Surface core-level shift as the segregation energy of the Z+1 impurity
Application: 3d level of Rh(111) and Rh(100)

1. RESULT AND CONVENTIONS

Core binding energies BE are positive and counted from the Fermi level. The surface core-level shift is

Δ = BE(surface) − BE(bulk).

Δ < 0 means that the surface atom has the smaller binding energy.

The segregation energy of an impurity is

E_seg = E(impurity in the surface layer) − E(impurity in the bulk),

with the same atoms in both configurations. Bringing the impurity to the surface therefore sends one host atom into the bulk. E_seg < 0 means that the impurity prefers the surface.

Cohesive energies E_coh are positive, per atom. z_B and z_S are the numbers of nearest neighbours of a bulk atom and of an atom in the outermost layer. Two statements are derived:

(A) Δ = E_seg of one Z+1 atom in the host Z.

(B) Δ = [1 − √(z_S/z_B)] · [E_coh(Z+1) − E_coh(Z)].

(A) needs premises P1 to P3. (B) needs P4 to P7 in addition.

2. PREMISES FOR (A)

P1. The sample is a large metal at zero temperature. Its atoms stay at fixed lattice sites during photoemission.

P2. The measured line belongs to the lowest valence state in the presence of the core hole. The hole is then fully screened.

P3. Equivalent core: an atom Z with one core hole acts on the valence electrons as an atom Z+1 with a filled core does. The two total energies differ by an intra-core energy C that is the same at every site.

Motivation of P3: removing one core electron adds one positive elementary charge to the ion as seen from outside the core. Adding one proton to the nucleus does the same. By Gauss's law, two spherical ions of equal net charge have equal potentials outside their cores.

3. FROM THE BINDING ENERGY TO THE IMPURITY

Let the neutral sample have M electrons, ground-state energy E₀(M) and chemical potential μ. Let E*(M−1; i) be the lowest energy after a core electron has been removed from site i.

Step 1. Moving the core electron to the Fermi level costs

BE(i) = E*(M−1; i) + μ − E₀(M).

Step 2. In a large metal, one further electron enters at the cost μ, so E*(M−1; i) + μ = E*(M; i). Hence

BE(i) = E*(M; i) − E₀(M).

The final state is neutral: a core hole at i, with its screening electron in the valence states.

Step 3. By P3,

E*(M; i) = E_{Z+1}(i) + C,

where E_{Z+1}(i) is the energy of the neutral sample whose atom at i is replaced by Z+1. The valence-electron numbers agree: the excited atom has gained one valence electron, and the neutral Z+1 atom has one more than Z.

Step 4. Subtract the bulk site from the surface site. E₀(M) and C cancel:

Δ = E_{Z+1}(surface) − E_{Z+1}(bulk) = E_seg.

This is (A). The core level enters through C alone, so within P1 to P3 the shift does not depend on which core level is ionised. By P1, the segregation energy is taken on the unrelaxed host lattice.

4. PREMISES FOR (B)

P4. The host is a nonmagnetic transition metal with N d electrons per atom. Z+1 has N+1 of them, with 0 ≤ N ≤ 9. Every atom is neutral with its own d count, and site-dependent level shifts ensure this.

P5. Hopping connects nearest neighbours. It is the same for Z–Z, Z–(Z+1) and (Z+1)–(Z+1) pairs, at the host's lattice spacing.

P6. The local d density of states at site i is a rectangle holding 10 electrons. It is centred at the local d level ε_i, and its width W_i is fixed by the second moment.

P7. The energy relative to free neutral atoms is

E = Σ_i (U_i + R_i).

U_i is the d-bond energy of site i, measured from ε_i. R_i collects repulsion and the sp electrons; it depends on the geometry and not on the species. The free atoms have the same d counts as in the solid. At fixed d counts, the level shifts contribute no energy of their own.

5. LOCAL WIDTH

Let H be the d-electron Hamiltonian. The second moment at site i about its own level, averaged over the five d orbitals, is

μ₂(i) = (1/5) Σ_m ⟨i m|(H − ε_i)²|i m⟩.

Insert a complete set of orbitals between the two factors. The terms on site i itself vanish, because H − ε_i has zero on-site elements there. What remains is

μ₂(i) = (1/5) Σ_j Tr(H_ij H_ji),

with j running over the neighbours. The neighbours' levels ε_j do not appear.

A trace is unchanged when the orbitals are rotated, so every bond direction contributes equally. In the bond's own axes the hopping matrix is diagonal, with elements ddσ, ddπ (twice) and ddδ (twice). Thus

μ₂(i) = z_i β², with β² = (ddσ² + 2 ddπ² + 2 ddδ²)/5.

A rectangle of width W_i has second moment

(1/W_i) ∫ x² dx, from −W_i/2 to W_i/2, = W_i²/12.

Equating the two gives

W_i = β √(12 z_i), hence W_S/W_B = √(z_S/z_B).

By P5, β does not depend on the species. Replacing an atom by Z+1 changes neither its own width nor its neighbours' widths.

6. BOND ENERGY OF ONE SITE

Measure energy from the local level, x = E − ε_i. The density is 10/W_i. Neutrality fixes the upper limit x_F:

(10/W_i)(x_F + W_i/2) = N, so x_F = W_i (N/10 − 1/2).

The bond energy is

U_i = (10/W_i) ∫ x dx, from −W_i/2 to x_F
= (5/W_i)(x_F² − W_i²/4)
= 5 W_i [(N/10 − 1/2)² − 1/4]
= 5 W_i [N²/100 − N/10]
= −W_i N(10 − N)/20.

With a(N) = N(10 − N)/20 this reads U_i = −a(N) W_i.

7. COHESION AND SEGREGATION

Cohesive energy. For pure Z, P7 gives

E_coh(Z) = a(N) W_B − R_B.

For pure Z+1 on the same lattice,

E_coh(Z+1) = a(N+1) W_B − R_B.

The unknown R_B drops out of the difference:

E_coh(Z+1) − E_coh(Z) = [a(N+1) − a(N)] W_B.

Impurity energy. Replace the atom at site i by Z+1.
- At site i, U changes from −a(N) W_i to −a(N+1) W_i.
- At every other site, the d count and the width are unchanged, so U is unchanged.
- All R are unchanged by P7.
- The free-atom reference changes by e(Z+1) − e(Z), the difference of the two free-atom energies.

Therefore

E_{Z+1}(i) = E₀ + e(Z+1) − e(Z) − [a(N+1) − a(N)] W_i.

Difference of sites. E₀ and the free-atom energies cancel:

E_seg = [a(N+1) − a(N)] (W_B − W_S)
= (1 − W_S/W_B) · [a(N+1) − a(N)] W_B
= [1 − √(z_S/z_B)] · [E_coh(Z+1) − E_coh(Z)].

With (A) this is (B).

Sign rule. Since z_S < z_B, the first bracket is positive, and Δ has the sign of E_coh(Z+1) − E_coh(Z). If Z+1 is less cohesive than Z, it loses less by giving up neighbours. It then prefers the surface, and the surface binding energy is the smaller one.

Link to surface energies. Suppose that the outermost layer alone loses neighbours. The surface energy per surface atom of pure Z is then

γ(Z) = a(N)(W_B − W_S) + r,

where r is the species-independent change of the R terms. For Z+1 replace N by N+1. Subtraction gives

Δ = γ(Z+1) − γ(Z).

8. SIGN CHANGE ALONG THE d SERIES

Write out the difference:

a(N+1) − a(N) = [(N+1)(9 − N) − N(10 − N)]/20
= [9N − N² + 9 − N − 10N + N²]/20
= (9 − 2N)/20.

So

Δ = (W_B − W_S)(9 − 2N)/20.

The shift vanishes at N = 9/2. For integer d counts it is positive up to N = 4 and negative from N = 5 on. The zero lies half an electron below half filling because the impurity has N+1 electrons: the mean of N and N+1 is 5 at the zero.

9. GROUND-STATE PART OF THE SHIFT

The same model gives the shift of the levels before ionisation. The Fermi level E_F is common to all sites, so

ε_i = E_F − x_F = E_F − W_i (N/10 − 1/2).

Subtracting the bulk value from the surface value,

ε_S − ε_B = (W_B − W_S)(N − 5)/10.

Add the premise that the potential which shifts the d level of a site shifts its core levels equally. A higher level means a smaller binding energy, so the ground-state part is

Δ_ground = −(ε_S − ε_B) = (W_B − W_S)(10 − 2N)/20.

Comparison with section 8 gives

Δ − Δ_ground = −(W_B − W_S)/20.

The remainder is the surface–bulk difference in the valence response to the core hole. It is negative for every N, since W_S < W_B.

The split is a Taylor expansion. Define G(N) = a(N)(W_B − W_S). G is quadratic in N, so the series ends at second order:

Δ = G(N+1) − G(N) = G′(N) + G″(N)/2.

The first term is Δ_ground and the second is the response term.

10. GEOMETRIC FACTOR FOR fcc FACES

The neighbour vectors of an fcc lattice with cubic edge a₀ are (a₀/2)(±1, ±1, 0) and their permutations, 12 in all. A surface atom lacks the neighbours whose vectors have a positive component along the outward normal.

(111): (1,1,0), (1,0,1), (0,1,1) are missing. z_S = 12 − 3 = 9.
(100): (1,±1,0), (1,0,±1) are missing. z_S = 12 − 4 = 8.
(110): (1,1,0), (1,0,±1), (0,1,±1) are missing. z_S = 12 − 5 = 7.

The factors f = 1 − √(z_S/12) are:

(111): f = 0.134
(100): f = 0.184
(110): f = 0.236

The factor grows as the face becomes more open. The value 1/5 lies between those of (100) and (110).

On (111) and (100) no neighbour vector reaches past the adjacent layer. The second layer therefore has all 12 neighbours, and the surface-energy form of section 7 applies to these two faces.

11. NUMERICAL ILLUSTRATION: Rh(111) AND Rh(100), 3d

The element after Rh is Pd, so Δ of the Rh 3d line is the segregation energy of one Pd atom in Rh. The host is modelled as an unrelaxed fcc crystal with two assumed parameters: a bulk d-band width W_B = 7 eV and a d count N = 8. The shifts below are results of this model.

Step 1. Difference of cohesive energies:

E_coh(Z+1) − E_coh(Z) = W_B (9 − 2N)/20 = −2.45 eV.

It is negative: in the model, the Z+1 metal is the less cohesive one.

Step 2. Surface widths, W_S = W_B √(z_S/12):

(111): W_S = 6.06 eV
(100): W_S = 5.72 eV

Step 3. Shifts, Δ = f · [E_coh(Z+1) − E_coh(Z)]:

Rh(111): Δ = 0.134 × (−2.45 eV) = −0.328 eV
Rh(100): Δ = 0.184 × (−2.45 eV) = −0.450 eV

Step 4. Split into ground-state part and response part:

Rh(111): −0.281 eV and −0.0469 eV
Rh(100): −0.385 eV and −0.0642 eV

Both shifts are negative, so the Z+1 atom prefers the surface on both faces. At fixed photon energy hν, the kinetic energy counted from the Fermi level is hν − BE. The surface 3d line therefore lies at higher kinetic energy than the bulk line, by 0.328 eV on (111) and by 0.450 eV on (100). The more open (100) face has the larger shift.

Both shifts fall linearly with the d count and change sign together at N = 9/2, with the steeper line for the (100) face. Plotted is Δ from (B) against N for the two faces, with the bulk width held at W_B = 7 eV; the vertical line marks the d count N = 8 used for Rh.

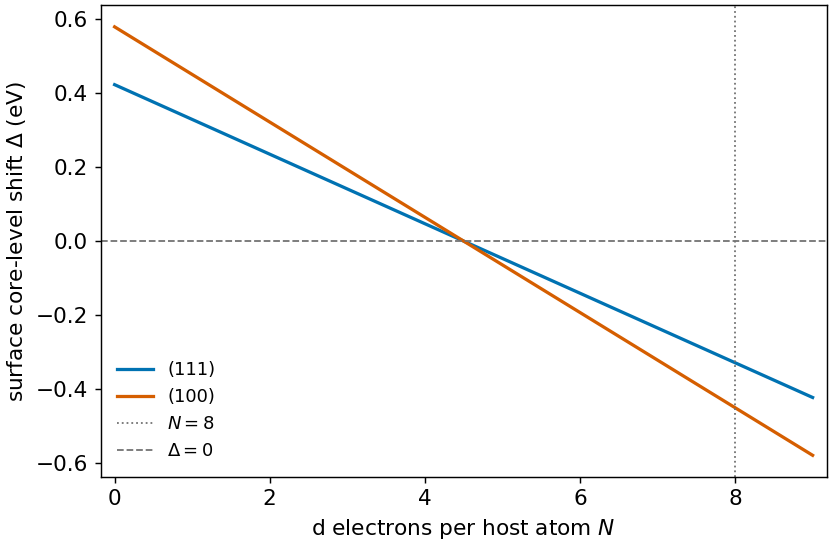

